\section*{Appendix: Threshold and slope efficiency of a two-wave hybrid laser}

\paragraph{Model.}
A transfer-printed InP gain coupon occupies $0<z<L$ between two silicon Bragg mirrors. We keep two counter-propagating waves of one transverse mode, with powers $P_\pm(z)$ and photon energy $\hbar\omega$, and one well-mixed reservoir of $N$ electron--hole pairs. The reservoir gives the uniform material gain $g=g_0(N/N_{\rm tr}-1)$, with transparency at $N_{\rm tr}$. The confinement factor $\Gamma$, internal power loss coefficient $\alpha_i$, carrier lifetime $\tau$ and fraction $\eta_i$ of the current $I$ that feeds the reservoir are constant. The mirrors, with power reflectances $0<R_{1,2}<1$, and the coupon--silicon transitions are lossless. The round-trip phase is a multiple of $2\pi$; standing-wave effects and spontaneous emission into the mode are omitted. In the steady state, with elementary charge $q$,
\begin{equation}
\pm\frac{dP_\pm}{dz}=(\Gamma g-\alpha_i)P_\pm,\qquad
P_+(0)=R_1P_-(0),\qquad P_-(L)=R_2P_+(L),
\label{eq:waves}
\end{equation}
\begin{equation}
\frac{\eta_i I}{q}=\frac{N}{\tau}+\frac{\Gamma gW}{\hbar\omega},\qquad
W=\int_0^L(P_++P_-)\,dz .
\label{eq:carriers}
\end{equation}

\paragraph{Solution.}
With $\gamma=\Gamma g-\alpha_i$, the first mirror condition gives $P_+=Ae^{\gamma z}$ and $P_-=(A/R_1)e^{-\gamma z}$. For $A>0$ the second requires $R_1R_2e^{2\gamma L}=1$, so that
\begin{equation}
\Gamma g_{\rm th}=\alpha_i+\frac{1}{2L}\ln\frac{1}{R_1R_2}\equiv\alpha_i+\alpha_m .
\label{eq:threshold}
\end{equation}
The gain, and hence $N$, is therefore clamped during lasing. Letting $W\to0$ in Eq.~\eqref{eq:carriers} gives the threshold current
\begin{equation}
I_{\rm th}=I_{\rm tr}\left(1+\frac{g_{\rm th}}{g_0}\right),\qquad
I_{\rm tr}=\frac{qN_{\rm tr}}{\eta_i\tau}.
\end{equation}
The outputs $P_1=(1-R_1)P_-(0)$ and $P_2=(1-R_2)P_+(L)$ follow from the two exponentials with $\gamma=\alpha_m$:
\begin{equation}
P_{\rm out}=P_1+P_2=\alpha_mW,\qquad
\frac{P_1}{P_2}=\frac{1-R_1}{1-R_2}\sqrt{\frac{R_2}{R_1}} .
\end{equation}
Above threshold, Eq.~\eqref{eq:carriers} becomes $\eta_i(I-I_{\rm th})/q=(\alpha_i+\alpha_m)W/\hbar\omega$. Eliminating $W$ yields the differential quantum efficiency $\eta_d$, summed over both outputs:
\begin{equation}
P_{\rm out}=\eta_d\frac{\hbar\omega}{q}(I-I_{\rm th}),\qquad
\eta_d=\eta_i\frac{\alpha_m}{\alpha_i+\alpha_m}.
\label{eq:slope}
\end{equation}

\paragraph{Numbers.}
We assume a wavelength of 1550~nm. The photon energy, 0.800~eV, lies below the compiled room-temperature gaps of Si, 1.12~eV, and InP, 1.35~eV (Wing 2021); the gain is assigned to a model active layer within the coupon. We further assume $L=500\,\mu$m, $\Gamma=0.04$, $\alpha_i=10$~cm$^{-1}$, $\eta_i=0.7$, $g_0=1000$~cm$^{-1}$ and $I_{\rm tr}=10$~mA. The mirrors are uniform gratings at their Bragg wavelength, for which coupled-mode theory gives $R_j=\tanh^2(\kappa\ell_j)$. An assumed coupling constant $\kappa=100$~cm$^{-1}$ and assumed lengths $\ell_1=200\,\mu$m and $\ell_2=70\,\mu$m give $R_1=0.929$ and $R_2=0.365$.

The model then has $\alpha_m=10.8$~cm$^{-1}$, $g_{\rm th}=520$~cm$^{-1}$, $I_{\rm th}=15.2$~mA and $\eta_d=0.364$, a slope of 0.291~W/A. At 50~mA it emits $P_1=0.660$~mW and $P_2=9.46$~mW.

Which length of the second grating extracts the most power at this current? The plot shows $P_1$, $P_2$ and their sum against $\ell_2$ at $I=50$~mA, with $\ell_1=200\,\mu$m and all other parameters fixed. Shortening the grating increases $\alpha_m$, which raises both $\eta_d$ and $I_{\rm th}$, so $P_{\rm out}$ passes through a broad maximum at a length below the assumed 70~$\mu$m; for $\ell_2>\ell_1$ the output is small and mirror~1 emits the larger share.

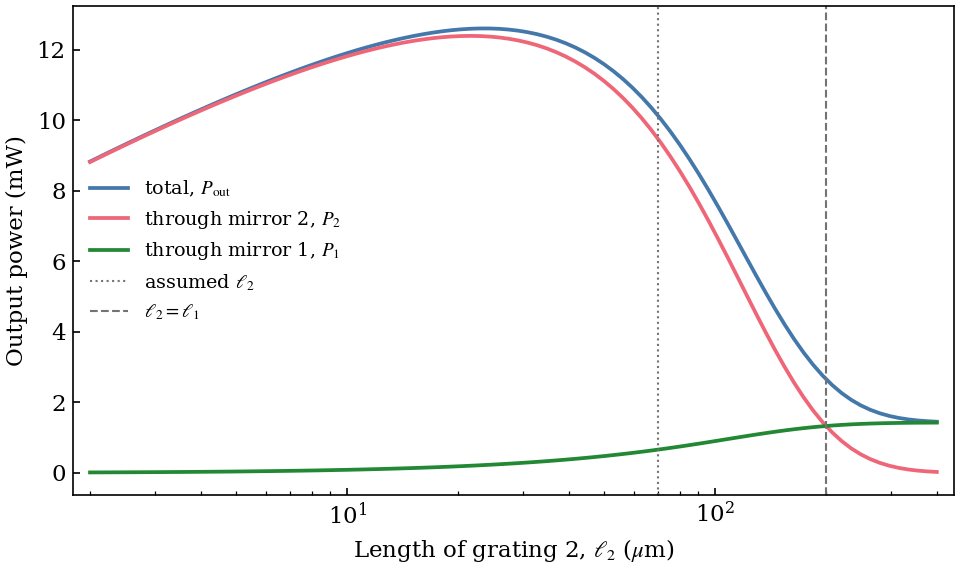

\paragraph{Comparison with the general statement.}
The expressions for $\Gamma g_{\rm th}$ and $\eta_d$ contain none of $g_0$, $N_{\rm tr}$ and $\tau$. They hold for any increasing gain law that reaches $g_{\rm th}$ and any recombination rate determined by $N$, because clamping fixes both; these laws enter Eq.~\eqref{eq:slope} through $I_{\rm th}$.

For a nonuniform gain $g(z)$, Eq.~\eqref{eq:waves} reproduces Eq.~\eqref{eq:threshold} with the length average $\bar g$ in place of $g_{\rm th}$. Integrating $d(P_+-P_-)/dz=(\Gamma g-\alpha_i)(P_++P_-)$ gives $P_{\rm out}=(\Gamma g_w-\alpha_i)W$, so the escaping fraction of the net stimulated power is
\begin{equation}
f=1-\frac{\alpha_i}{\Gamma g_w},\qquad
g_w=\frac{1}{W}\int_0^L g\,(P_++P_-)\,dz .
\end{equation}
This equals the factor $\alpha_m/(\alpha_i+\alpha_m)$ in $\eta_d$ when $g_w=\bar g$, which the single reservoir ensures. Placing a gain $2g_{\rm th}$ in the half next to mirror~1, and none in the other half, preserves the round-trip balance but gives $f=0.494$ instead of $0.519$.